# Power-law prefactors of Wannier functions in a dimerised chain

## Model and conventions

Take a Su–Schrieffer–Heeger (SSH) model chain of polyacetylene type: one orbital per site, sites A and B in each cell of length $d$, hopping $-v$ inside a cell and $-w$ from B to the A site of the next cell on the right, with $v>w>0$. The lower band is filled. The cell index $R$ is an integer, $k$ is measured in units of $1/d$, and $|k,s\rangle=\sum_R e^{ikR}|R,s\rangle$ for $s=$ A, B.

With $z=e^{ik}$ and $r=w/v$,

$$H_{BA}(k)=-v(1+rz),\qquad E_k=-v\sqrt{(1+rz)(1+r/z)} .$$

Let $\varphi$ be the phase of $1+rz$ on the real $k$ axis. The lower-band vector is

$$u_k=\tfrac{1}{\sqrt2}\left(e^{-i\varphi/2},\,e^{i\varphi/2}\right),\qquad e^{i\varphi}=\sqrt{\frac{1+rz}{1+r/z}} .$$

It is periodic because $r<1$. Let the position operator be diagonal, with both sites at their cell's coordinate. Then $i\,u_k^\dagger\partial_k u_k=0$, the parallel-transport gauge, which gives the maximally localised Wannier function of a single band in one dimension.

Real-space quantities are $f(R)=\frac{1}{2\pi}\int_{-\pi}^{\pi}e^{ikR}f_k\,dk$. Besides the band hoppings $E(R)$, the Wannier amplitude $w_B(R)$ and the density matrix $P_{BA}(R)$, consider two non-orthogonal sets. Project the bond orbital $b=(1,1)/\sqrt2$ onto the band:

- projected function: $p_k=P_kb$, with overlap $S_k=b^\dagger P_kb=\cos^2(\varphi/2)$;
- renormalised function: $n_k=p_k/S_k$, so that $n_k^\dagger p_k=1$.

The two sets are therefore dual to each other.

## Dimensional analysis

Scaling $v$ and $w$ together rescales $E(R)$ and leaves the vectors unchanged. Hence $E(R)/v$ and all amplitudes depend on $r$ and $R$ alone. The length $d$ enters through the decay length $\xi=d/\kappa$, where

$$\kappa=\ln\frac vw=2\,\mathrm{artanh}\,\delta,\qquad \delta=\frac{v-w}{v+w} .$$

Here $\delta$ is the gap $2(v-w)$ divided by the full width $2(v+w)$ of the two bands.

- Small gap: $\kappa=2\delta(1+\delta^2/3+\dots)$.
- Strong dimerisation, $\eta=1-\delta\to0$: $\kappa=\ln(2/\eta)-\eta/2+\dots$

## One integral for the prefactors

Define, for $R\ge1$,

$$C_R(a,b)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{-ikR}(1+rz)^a(1+r/z)^b\,dk .$$

Replacing $k$ by $-k$ in the transforms gives

$$E(R)=-v\,C_R(\tfrac12,\tfrac12),\quad w_B(R)=\tfrac{1}{\sqrt2}C_R(-\tfrac14,\tfrac14),$$

$$P_{BA}(R)=\tfrac12C_R(-\tfrac12,\tfrac12),\quad p_B(R)=\tfrac{1}{2\sqrt2}C_R(-\tfrac12,\tfrac12).$$

The factor $(1+rz)^a$ has a branch point at $k_0=\pi-i\kappa$, where $1+rz\simeq-i(k-k_0)$. For $-1<a<1$, wrap the contour around the cut $z<-1/r$ and set $z=-1/(rt)$:

$$C_R=-(-r)^R\,\frac{\sin\pi a}{\pi}\int_0^1t^{R-a-1}(1-t)^a(1-r^2t)^b\,dt .$$

Euler's integral turns this into

$$C_R=(-r)^R\frac{\Gamma(R-a)}{\Gamma(-a)\,R!}\;{}_2F_1(-b,R-a;R+1;r^2).$$

For the renormalised function, $n_B=\sqrt2/(1+e^{-i\varphi})$. The denominator has no zero on the sheet used: a zero needs $z^2=1$, where $e^{-i\varphi}=+1$. The same contour gives

$$n_B(R)=(-r)^R\frac{\sqrt2}{\pi}\int_0^1t^{R-1/2}\,\frac{\sqrt{(1-t)(1-r^2t)}}{1-r^2t^2}\,dt .$$

## Large distance at fixed gap

Put $t=e^{-s}$. Large $R$ selects small $s$, where the integrand for $C_R$ becomes $(1-r^2)^b e^{-Rs}s^a(1+cs+\dots)$ with $c=\frac a2+\frac{b\,r^2}{1-r^2}$. Integration gives

$$C_R=(-1)^R\,\frac{(1-r^2)^b}{\Gamma(-a)}\,\frac{e^{-\kappa R}}{R^{1+a}}\left[1+\frac gR+\dots\right],\qquad g=(1+a)c .$$

A branch exponent $a$ thus produces the power $R^{-1-a}$. The same expansion for the renormalised function gives

$$n_B(R)=\frac{(-1)^R e^{-\kappa R}}{\sqrt{2\pi(1-r^2)}\,R^{3/2}}\left[1+\frac{g_n}{R}+\dots\right],\qquad g_n=-\frac98\,\frac{1+r^2}{1-r^2}.$$

The powers are $R^{-3/4}$ for the Wannier function, $R^{-3/2}$ for the hoppings, $R^{-1/2}$ for the density matrix and the projected function, and $R^{-3/2}$ for the renormalised one. The A component of the Wannier function has $a=\frac14$ on the right, hence $R^{-5/4}$ there; its slow side is the left.

## Strong dimerisation at fixed distance

For $r\to0$, expand the integrands in $r^2$:

$$C_R=(-r)^R\frac{\Gamma(R-a)}{\Gamma(-a)R!}\left[1-b\,r^2\frac{R-a}{R+1}+\dots\right],$$

$$n_B(R)=(-r)^R\frac{\sqrt2}{\pi}B(R+\tfrac12,\tfrac32)\left[1+r^2\frac{R(2R+1)}{4(R+2)(R+3)}+\dots\right],$$

where $B$ is Euler's beta function. The gamma functions carry the same powers of $R$ as before.

## Small gap at fixed distance

For $r\to1$ the exponential drops out and other powers appear.

**Wannier function, density matrix, projected function.** Here $b=-a$. With $\epsilon=1-r^2\simeq2\kappa$, the integrand contains $[1+\epsilon t/(1-t)]^{-a}$. Its first-order term $-a\epsilon t/(1-t)$ gives a logarithm, cut off at $1-t\sim\epsilon$:

$$C_R=(-1)^{R+1}\frac{\sin\pi a}{\pi}\left[\frac1{R-a}-2a\kappa\ln\frac1\kappa+O(\kappa)\right].$$

The tail is $1/R$.

**Hoppings.** The integral tends to $1/(R^2-\frac14)$. Its first-order term $\kappa/(R+\frac12)$ and the factor $r^R\simeq1-\kappa R$ combine to the relative change $-\kappa/2$, which turns $v$ into $\sqrt{vw}$:

$$E(R)\simeq\frac{(-1)^R\sqrt{vw}}{\pi(R^2-\frac14)}\quad\text{to first order in }\kappa .$$

**Renormalised function.** For $1\ll R\ll1/\kappa$ the integral tends to $1/(2R)$. The layer $\tau=1-t\sim\epsilon$ adds

$$\int_0^\infty\left[\frac{\sqrt{\tau(\tau+\epsilon)}}{2\tau+\epsilon}-\frac12\right]d\tau=-\frac{(\pi-2)\,\epsilon}{8}.$$

Together with $r^R\simeq1-\kappa R$ this yields

$$n_B(R)\simeq\frac{(-1)^R}{\sqrt2\,\pi R}\left(1-\frac{\pi}{2}\kappa R\right).$$

## Crossovers

Two distances organise these regimes.

1. **Validity of the leading form.** The $1/R$ term reaches magnitude one at $R_c=|g|$ (or $|g_n|$). For $\kappa\to0$, $R_c\to(1+a)b/(2\kappa)$ for the four quantities built from $C_R$, and $R_c\to9/(8\kappa)$ for $n_B$. The change from small-gap to exponential tails therefore scales as $1/\kappa$.
2. **Prefactor against exponential.** The leading form $R^{-m}e^{-\kappa R}$ has logarithmic slope $-(\kappa+m/R)$. The two parts are equal at $R_s=m/\kappa$. A straight-line fit to $\ln|f|$ near $R_s$ returns about twice the true $\kappa$.

## Numbers for the model chain

Assumed parameters are $v=$ 2.8 eV, $w=$ 2.2 eV and $d=$ 0.25 nm. They give a gap of 1.20 eV, $r=$ 0.786, $\kappa=$ 0.241 and $\xi=$ 1.04 nm. These results belong to the model.

| Quantity | Power $m$ | $R_c$ (cells) | $R_s$ (cells) |
|---|---|---|---|
| $E(R)$ | 3/2 | 1.58 | 6.22 |
| $w_B(R)$ | 3/4 | 0.209 | 3.11 |
| $P_{BA}(R)$, $p_B(R)$ | 1/2 | 0.278 | 2.07 |
| $n_B(R)$ | 3/2 | 4.75 | 6.22 |

At $R=$ 20 cells, the integrals compare with their large-distance forms as follows.

| Quantity | Full integral | Leading form | With $1/R$ term |
|---|---|---|---|
| $E(R)$ in meV | 0.0472 | 0.0439 | 0.0474 |
| $w_B(R)$ | 1.32 × 10⁻⁴ | 1.30 × 10⁻⁴ | 1.32 × 10⁻⁴ |
| $P_{BA}(R)$ | 3.18 × 10⁻⁴ | 3.14 × 10⁻⁴ | 3.18 × 10⁻⁴ |
| $p_B(R)$ | 2.25 × 10⁻⁴ | 2.22 × 10⁻⁴ | 2.25 × 10⁻⁴ |
| $n_B(R)$ | 4.83 × 10⁻⁵ | 5.80 × 10⁻⁵ | 4.42 × 10⁻⁵ |

In every row the $1/R$ term brings the estimate closer to the full integral. For $w_B$, $P_{BA}$ and $p_B$, $R_c$ lies below one cell. The renormalised function has the largest $R_c$ of the set, so its leading form needs the greatest distance by this criterion.

The curve for $n_B(R)$ approaches one from below, while that for $E(R)$ comes down to it from above and those for $w_B(R)$ and $P_{BA}(R)$ stay close to one throughout. Plotted is the ratio of the full integral to its leading large-distance form against $R$, with $v=$ 2.8 eV and $w=$ 2.2 eV held fixed; the curves join the values at integer $R$.

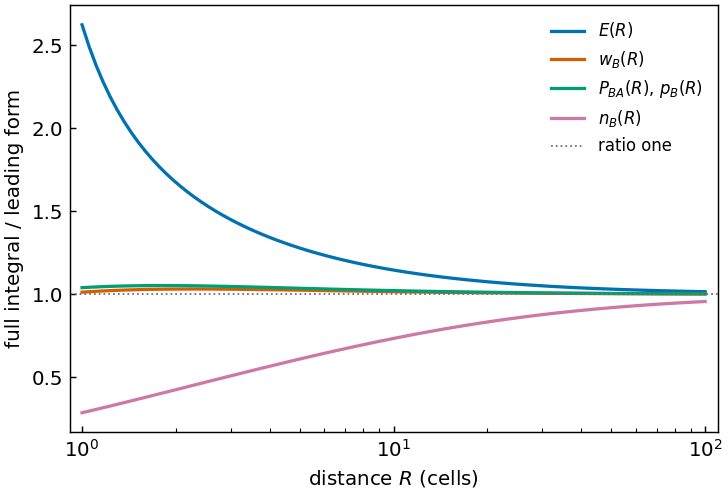

